Slater determinants as U(M) coherent states, and time-dependent Hartree–Fock theory as classical mechanics

The Slater determinants of N fermions in M spin orbitals form a classical phase space, and the time-dependent Hartree–Fock (TDHF) equation is Hamilton's equation on that space.

CONVENTIONS

The M spin orbitals are orthonormal and independent of time, with 0 < N < M and c_p c_q† + c_q† c_p = δ_pq. The reference determinant is |Φ₀⟩ = c₁†…c_N†|vac⟩. The index i labels the N occupied orbitals (block o), as does j. The indices a, b label the M − N virtual orbitals (block v), and p, q, r, s, u label all orbitals. A star denotes complex conjugation, c.c. the complex conjugate and h.c. the Hermitian conjugate of the preceding term. Block matrices are written row by row, with a semicolon between rows.

The Hamiltonian is Hermitian and independent of time:

H = Σ h_pq c_p†c_q + ¼ Σ v_pqrs c_p†c_q†c_s c_r,  (1)

where v_pqrs = ⟨pq|rs⟩ − ⟨pq|sr⟩. The one-body density matrix of a normalised state is ρ_pq = ⟨c_q†c_p⟩. For a determinant, ρ is the projector onto the occupied subspace, and Wick's theorem gives

⟨c_p†c_q†c_s c_r⟩ = ρ_rp ρ_sq − ρ_sp ρ_rq.  (2)

The energy of a determinant and its Fock matrix are

E(ρ) = tr(hρ) + ½ Σ v_pqrs ρ_rp ρ_sq,  F_pr = h_pr + Σ_qs v_pqrs ρ_sq.  (3)

The gradient of a real function f(ρ) is the Hermitian matrix defined by δf = tr(∇f δρ). By (3), ∇E = F.

For a complex matrix Z with M − N rows and N columns, define the unnormalised state

|Z⟩ = exp(Σ Z_ai c_a†c_i)|Φ₀⟩  (4)

and the positive definite matrices A = 1 + Z†Z and B = 1 + ZZ†.

STATEMENT

I. Coherent states. The determinants, taken up to a factor, form the orbit of |Φ₀⟩ under the unitary group U(M) of the orbitals. This orbit is the Grassmannian U(M)/[U(N) × U(M − N)]. Each determinant not orthogonal to |Φ₀⟩ is a multiple of a unique |Z⟩, and

⟨Z′|Z⟩ = det(1 + Z′†Z).  (5)

II. Metric. The Fubini–Study metric, ds² = ⟨dΨ|dΨ⟩/⟨Ψ|Ψ⟩ − |⟨Ψ|dΨ⟩|²/⟨Ψ|Ψ⟩², has on this orbit the Kähler potential K = ln det(1 + Z†Z). This means

ds² = Σ (∂²K/∂Z*_ai ∂Z_bj) dZ*_ai dZ_bj = tr(A⁻¹ dZ† B⁻¹ dZ).  (6)

III. Measure. Up to a constant factor, the U(M)-invariant volume element is

dμ = det(1 + Z†Z)^(−M) Π d(Re Z_ai) d(Im Z_ai).  (7)

IV. Dynamics. The time-dependent variational principle requires the action

S = ∫ L dt,  L = ⟨Ψ|iħ d/dt − H|Ψ⟩,  (8)

to be stationary among paths of normalised determinants with fixed end points. It is equivalent to the TDHF equation

iħ dρ/dt = [F(ρ), ρ].  (9)

This is Hamilton's equation df/dt = {f, E} for the Poisson bracket

{f₁, f₂} = (1/iħ) tr(ρ[∇f₁, ∇f₂]).  (10)

FIRST DERIVATION: MINORS AND COMPLEX COORDINATES

Overlap. Let Ẑ be the exponent in (4). It obeys [Ẑ, c_i†] = Σ_a Z_ai c_a†, [Ẑ, c_a†] = 0 and Ẑ|vac⟩ = 0. Moving the exponential through the creation operators of |Φ₀⟩ gives

|Z⟩ = Π_i (c_i† + Σ_a Z_ai c_a†)|vac⟩,

with the factors in the order i = 1, …, N. Thus |Z⟩ is the determinant whose orbitals are the columns of the M × N matrix W = (1; Z).

The amplitude of such a state on a basis determinant is the N × N minor of W formed from the rows occupied in that basis determinant. The overlap is a sum of products of minors, and the Cauchy–Binet formula gives ⟨Z′|Z⟩ = det(W′†W) = det(1 + Z′†Z), which is (5).

A general determinant is described by an M × N matrix of rank N. Multiplying that matrix from the right by an invertible matrix multiplies the state by a number, so the ray is fixed by the column space. The overlap with |Φ₀⟩ is the determinant of the upper block. If it is nonzero, multiplication by the inverse of that block gives the unique form (1; Z). Any N-dimensional subspace is a unitary image of the reference subspace, and the unitary matrices that preserve the latter form U(N) × U(M − N). This proves I.

Metric. The vector |Z⟩ depends holomorphically on Z. Differentiating ln⟨Z|Z⟩ once in Z and once in Z* therefore produces the two terms of the Fubini–Study metric, and by (5) ln⟨Z|Z⟩ = K. The differential of K in Z is tr(A⁻¹Z† dZ). Its differential in Z* is

tr(A⁻¹ dZ† dZ) − tr(A⁻¹ dZ† Z A⁻¹ Z† dZ).

From ZA = BZ follows 1 − ZA⁻¹Z† = B⁻¹, which turns this expression into (6). The metric tensor is

g_ai,bj = (B⁻¹)_ab (A⁻¹)_ji.  (11)

Measure. The volume element of a Hermitian metric is det g times the flat element. The matrix (11) is the Kronecker product of B⁻¹, of order M − N, and the transpose of A⁻¹, of order N. Sylvester's identity gives det B = det A, so

det g = (det B)^(−N) (det A)^(−(M−N)) = (det A)^(−M).

Unitary maps preserve the Fubini–Study metric and hence its volume element. The ratio of two invariant volume elements is an invariant function on a single orbit and is therefore constant. This proves III.

Dynamics. Introduce the M × (M − N) matrix V = (−Z†; 1). It satisfies V†W = 0 and V†V = B, while W†W = A. The projectors onto the occupied subspace and its complement are

ρ = W A⁻¹ W†,  1 − ρ = V B⁻¹ V†.

Varying the first gives δρ = (1 − ρ) δW A⁻¹W† + h.c. Since V†δW = δZ,

δρ = V B⁻¹ δZ A⁻¹ W† + h.c.  (12)

Inserting (12) in δf = tr(∇f δρ) gives the matrix of derivatives with respect to Z*_ai:

∂f/∂Z* = B⁻¹ V† (∇f) W A⁻¹.  (13)

Now put |Ψ⟩ = exp(−K/2)|Z⟩ in (8). A further phase factor would add a total time derivative to L. With a single label ν or λ for the pair (a, i),

L = (iħ/2) Σ_λ [(∂K/∂Z_λ) dZ_λ/dt − c.c.] − E.  (14)

In the Euler–Lagrange equation for Z*_ν, the terms with two derivatives of K in Z* cancel and the two mixed terms add. The result is

iħ Σ_λ g_νλ dZ_λ/dt = ∂E/∂Z*_ν.  (15)

By (11), the left side is the matrix iħ B⁻¹(dZ/dt)A⁻¹. By (13), the right side is B⁻¹V†FWA⁻¹. The outer factors cancel and leave

iħ dZ/dt = V†FW = F_vo + F_vv Z − Z F_oo − Z F_ov Z,  (16)

where F depends on Z through ρ. Substitution in (12) gives

iħ dρ/dt = (1 − ρ)Fρ − ρF(1 − ρ) = [F, ρ].

Conversely, multiplying (9) by V† on the left and W on the right returns (16).

Equation (15) is Hamilton's equation for the two-form Ω = iħ Σ g_νλ dZ_λ ∧ dZ*_ν. This form is closed because g derives from a potential, and nondegenerate because g is positive definite. Its bracket is

{f₁, f₂} = (1/iħ)(tr[(∂f₁/∂Z*)† B (∂f₂/∂Z*) A] − c.c.).

By (13), the trace equals tr[ρ ∇f₁ (1 − ρ) ∇f₂]. The terms with two factors ρ cancel against the complex conjugate, and (10) remains. This proves IV.

The top exterior power of Ω is proportional to det g times the flat element. Hence dμ is the Liouville measure, and by Liouville's theorem the TDHF flow preserves it. The flow also conserves the energy, since {E, E} = 0.

SECOND DERIVATION: GROUP ACTION AND COMMUTATORS

Group action. For an invertible M × M matrix G, define the operator Γ(G) by

Γ(G) c_q† Γ(G)⁻¹ = Σ_p G_pq c_p†,  Γ(G)|vac⟩ = |vac⟩.

Then Γ(G₁)Γ(G₂) = Γ(G₁G₂). For any matrix x write x̂ = Σ x_pq c_p†c_q. The commutator [x̂, c_q†] = Σ_p x_pq c_p† shows that Γ(exp x) = exp x̂. Every invertible matrix is an exponential, so Γ(G)† = Γ(G†). In this notation

|Z⟩ = Γ(T(Z))|Φ₀⟩,  T(Z) = (1, 0; Z, 1).

A matrix P with P_vo = 0 mixes the occupied creation operators among themselves. Their anticommutation then gives Γ(P)|Φ₀⟩ = det(P_oo)|Φ₀⟩.

For general G define

C = G_oo + G_ov Z,  Z_G = (G_vo + G_vv Z)C⁻¹,  D = G_vv − Z_G G_ov,

with C taken to be invertible. Block multiplication verifies the Gauss factorisation

G T(Z) = T(Z_G)(C, G_ov; 0, D).

Taking determinants gives det G = det C det D. Applying Γ of both sides to |Φ₀⟩ gives the transformation law

Γ(G)|Z⟩ = det(C)|Z_G⟩.  (17)

Overlap. Every term of (4) after the first contains a virtual orbital, so ⟨Φ₀|Z⟩ = 1. Choose G = T(Z′)† = (1, Z′†; 0, 1), for which C = 1 + Z′†Z. Then (17) yields

⟨Z′|Z⟩ = ⟨Φ₀|Γ(G)|Z⟩ = det(1 + Z′†Z).

Both sides are polynomials in Z, so the equality extends to singular C. This is (5).

For unitary G, the state Γ(G)|Φ₀⟩ is the determinant of the first N columns of G, and every normalised determinant arises in this way. The ray of |Φ₀⟩ is preserved when G is block diagonal and is changed otherwise, which identifies the orbit. By (17) at Z = 0 and continuity, the overlap of Γ(G)|Φ₀⟩ with |Φ₀⟩ is det G_oo. Where this is nonzero, (17) makes the state a multiple of one of the states (4). Its label is unique, because Z_ai is the amplitude of c_a†c_i|Φ₀⟩ in |Z⟩. This proves I.

Metric. For unitary G, the norms of the two sides of (17) give

K(Z_G) = K(Z) − ln det C − (ln det C)*.  (18)

The last two terms are locally holomorphic and antiholomorphic in Z, so they have no mixed derivatives. The Hermitian form built from the mixed derivatives of K is therefore invariant under U(M).

At Z = 0 this form is tr(dZ† dZ), since K = tr(Z†Z) to second order. The Fubini–Study metric has the same value there, because the states c_a†c_i|Φ₀⟩ are orthonormal and orthogonal to |Φ₀⟩. Two invariant metrics that agree at one point of an orbit agree on all of it.

To find the explicit form, differentiate Z_G at fixed G:

dZ_G = D dZ C⁻¹.  (19)

A given point Z is carried to the origin by the unitary matrix

G = (A^(−1/2), A^(−1/2)Z†; −B^(−1/2)Z, B^(−1/2)),

for which C = A^(1/2) and D = B^(−1/2). Hence ds² = tr(dZ_G† dZ_G) = tr(A⁻¹ dZ† B⁻¹ dZ), which proves II.

Measure. In the linear map (19), D acts on each of N columns and C⁻¹ on each of M − N rows. The complex Jacobian is

(det D)^N (det C)^(−(M−N)) = (det G)^N (det C)^(−M).

The real Jacobian is its squared modulus, which for unitary G is |det C|^(−2M). By (18), exp(−MK) is multiplied by |det C|^(2M) under the same map. The factors cancel, so (7) is invariant. The group carries the origin to every point, so an invariant density is fixed by its value at the origin. This proves III.

Dynamics. Because the determinants form one orbit, every variation of a path of normalised determinants has the form δ|Ψ⟩ = −i x̂(t)|Ψ⟩. Here x(t) is an infinitesimal Hermitian matrix that vanishes at the end points. To first order, the time-derivative term of L changes by ħ tr(ρ dx/dt), and ⟨H⟩ changes by i⟨[x̂, H]⟩. Integration by parts gives

δS = −∫ (ħ tr(x dρ/dt) + i⟨[x̂, H]⟩) dt.

The Hermitian matrices span all matrices over the complex numbers. Stationarity is therefore equivalent to

iħ dρ_pq/dt = ⟨[c_q†c_p, H]⟩  (20)

for all p and q. The anticommutation relations and (1) give

[c_p, H] = Σ_r h_pr c_r + ½ Σ_urs v_purs c_u†c_s c_r.

Multiply by c_q† from the left and use (2). The two contractions are equal by the antisymmetry of v in r and s, so

⟨c_q†[c_p, H]⟩ = Σ_r (h_pr + Σ_us v_purs ρ_su) ρ_rq = (Fρ)_pq.

Complex conjugation and exchange of p and q give ⟨[c_q†, H]c_p⟩ = −(ρF)_pq. The sum of the two is the right side of (20), and (9) follows.

For any f(ρ), equation (9) and the cyclic property of the trace give

iħ df/dt = tr(∇f [F, ρ]) = tr(ρ[∇f, F]),

which is df/dt = {f, E} with the bracket (10). On the linear functions tr(xρ), this bracket reproduces the matrix commutator divided by iħ, so it inherits the Jacobi identity. In the basis of the occupied and virtual orbitals of ρ, the bracket of tr(xρ) and tr(yρ) is (1/iħ) Σ (x_ia y_ai − y_ia x_ai). This is nondegenerate in the occupied–virtual blocks, which generate the motions along the orbit. This proves IV.

EXAMPLE: Li⁺ IN A 1s–2s BASIS

The assumed model has two nonrelativistic electrons, a fixed point nucleus of charge number ζ = 3, and the hydrogen-like 1s and 2s orbitals χ₁ and χ₂ of that charge. All numbers below belong to this model. Lengths are in Bohr radii and energies in hartrees (Eh). The radial functions are

R₁ = 2ζ^(3/2) exp(−ζr),  R₂ = (ζ/2)^(3/2) (2 − ζr) exp(−ζr/2).

The matrix h is diagonal, with ε₁ = −ζ²/2 and ε₂ = −ζ²/8. For s orbitals the Coulomb integrals reduce to

(kl|k′l′) = ∫∫ r² r′² R_k(r)R_l(r) R_k′(r′)R_l′(r′) dr dr′/max(r, r′).

Their values in Eh are

J₁₁ = (11|11) = 1.8750,  J₁₂ = (11|22) = 0.6296,  J₂₂ = (22|22) = 0.4512,

X = (12|12) = 0.0658,  Y₁ = (11|12) = 0.2681,  Y₂ = (22|12) = 0.0257.

With spin, M = 4 and N = 2. The reference is 1s², and Z is a 2 × 2 matrix in the spin labels. The phase space has eight real dimensions, and the density in (7) is det(1 + Z†Z)^(−4).

A spin rotation U maps Z to UZU† and leaves H unchanged. The flow therefore preserves the set of points fixed by all spin rotations, which are the multiples Z = z·1 of the unit matrix. On this set both electrons occupy the spatial orbital χ₁ + zχ₂. In terms of normalised singlet states,

|z⟩ = |1s²⟩ + √2 z|1s2s⟩ + z²|2s²⟩.  (21)

The overlap is ⟨z′|z⟩ = (1 + z′*z)², in agreement with (5), and K = 2 ln(1 + |z|²). Together with the point |2s²⟩ at infinite z, these states form a sphere.

Write z = √(w/(1 − w)) exp(iφ) with 0 < w < 1, so that w is the 2s weight of the orbital. With σ = 2√(w(1 − w)) cos φ, the density of each electron is (1 − w)χ₁² + wχ₂² + σχ₁χ₂. The energy is twice the one-electron energy plus the Coulomb energy between two such densities:

E = 2(1 − w)ε₁ + 2wε₂ + (1 − w)²J₁₁ + 2w(1 − w)J₁₂ + w²J₂₂ + σ²X + 2σ[(1 − w)Y₁ + wY₂].

The Lagrangian (14) becomes L = −2ħw dφ/dt − E. Thus −2ħw is the momentum conjugate to φ, and TDHF is the mechanics of one degree of freedom:

2ħ dw/dt = ∂E/∂φ,  2ħ dφ/dt = −∂E/∂w.  (22)

The trajectories follow the contours of E on the sphere. There is a local minimum at φ = π and w = 0.0125, that is, at z = −0.113. Its energy is -7.1861 Eh, compared with -7.1250 Eh for the reference. It is a fixed point of the flow, so it satisfies the Hartree–Fock condition [F, ρ] = 0.

The mixed second derivative of E vanishes at φ = π. Linearising (22) about the minimum gives a harmonic oscillation of angular frequency ω, with

ħω = ½ √[(∂²E/∂w²)(∂²E/∂φ²)] = 2.378 Eh.

The period is 2π/ω = 6.39 × 10⁻¹⁷ s.

For comparison, the Hamiltonian in the three singlet states of (21) is the matrix

(2ε₁ + J₁₁, √2 Y₁, X; √2 Y₁, ε₁ + ε₂ + J₁₂ + X, √2 Y₂; X, √2 Y₂, 2ε₂ + J₂₂).  (23)

Its lowest eigenvalue, -7.1893 Eh, lies below the Hartree–Fock energy. Its first excitation energy, 2.323 Eh, is smaller than the classical ħω.

A small 2s admixture lowers the energy of the determinant from the reference value almost to the lowest eigenvalue of (23), as the curves of E against w for ζ = 3 and three fixed phases φ show. The well is deepest at φ = π, where its bottom at w = 0.0125 lies 0.0611 Eh below the reference and stays 0.0031 Eh above that eigenvalue.

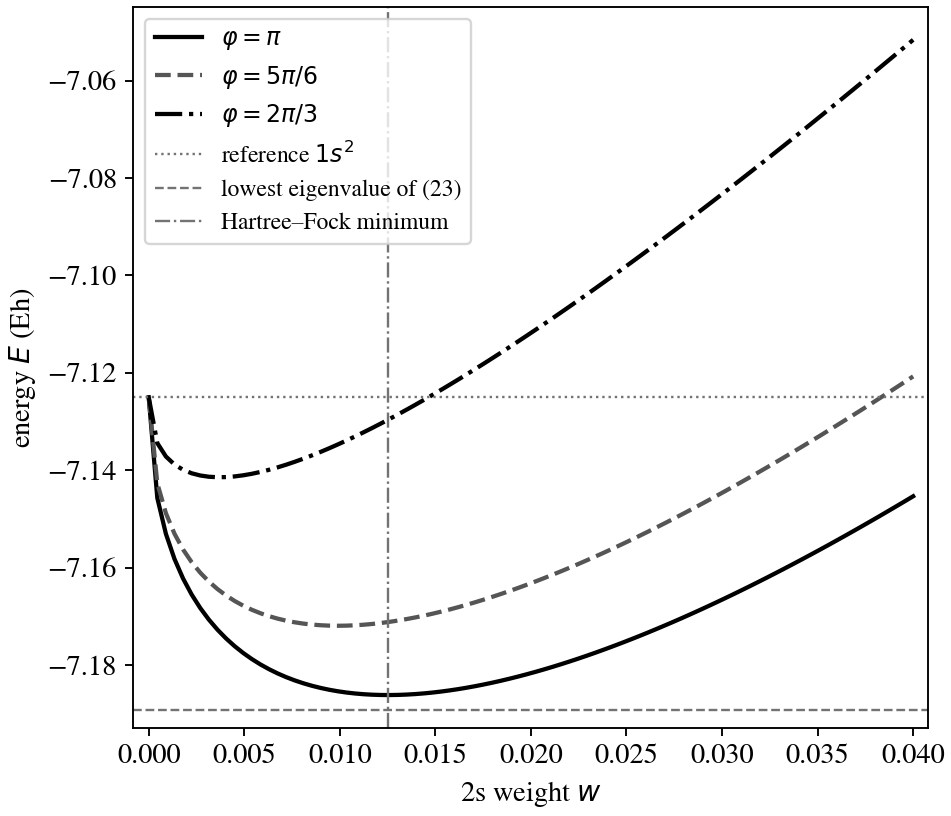

WHAT EACH ROUTE ASSUMES

Both routes assume a finite, fixed, orthonormal basis, a fixed particle number and the fermionic anticommutation relations. Statements I to III involve no Hamiltonian. Statement IV adds the action (8) and the restriction of the path to single determinants.

That restriction is a premise. If v = 0, the propagator is Γ(exp(−iht/ħ)), which maps determinants to determinants, and (9) then reproduces the Schrödinger evolution of ρ. In the Li⁺ model, by (23), Schrödinger evolution from |1s²⟩ gives |2s²⟩ the amplitude −iXt/ħ to first order in t. In (21) that amplitude is z², which is of second order in t. The Schrödinger path therefore leaves the set of determinants.

The first route assumes a coordinate patch in which ⟨Φ₀|Ψ⟩ ≠ 0, and it uses the holomorphic dependence of |Z⟩ on Z. Its tools are the Cauchy–Binet formula, Sylvester's identity and the Euler–Lagrange equations. It obtains the measure from the metric. A path that reaches a determinant orthogonal to |Φ₀⟩ is continued with a new reference, and (9) keeps its form because it contains no reference. The Hamiltonian enters through δE = tr(F δρ), so the argument holds for any smooth real function E(ρ) in (14), with F defined as its gradient.

The second route assumes that the allowed states form a single orbit of U(M), so that the operators x̂ generate all allowed variations. It uses the fact that the matrices with G_vo = 0 preserve the ray of |Φ₀⟩. It obtains the measure from a Jacobian, without the metric, and the equation of motion without coordinates. Equation (20) holds for any Hermitian, number-conserving H: the variational principle is Ehrenfest's theorem for all one-body operators, evaluated in a determinant. The two-body form (1) and Wick's theorem (2) then express the right side of (20) through the Fock matrix (3).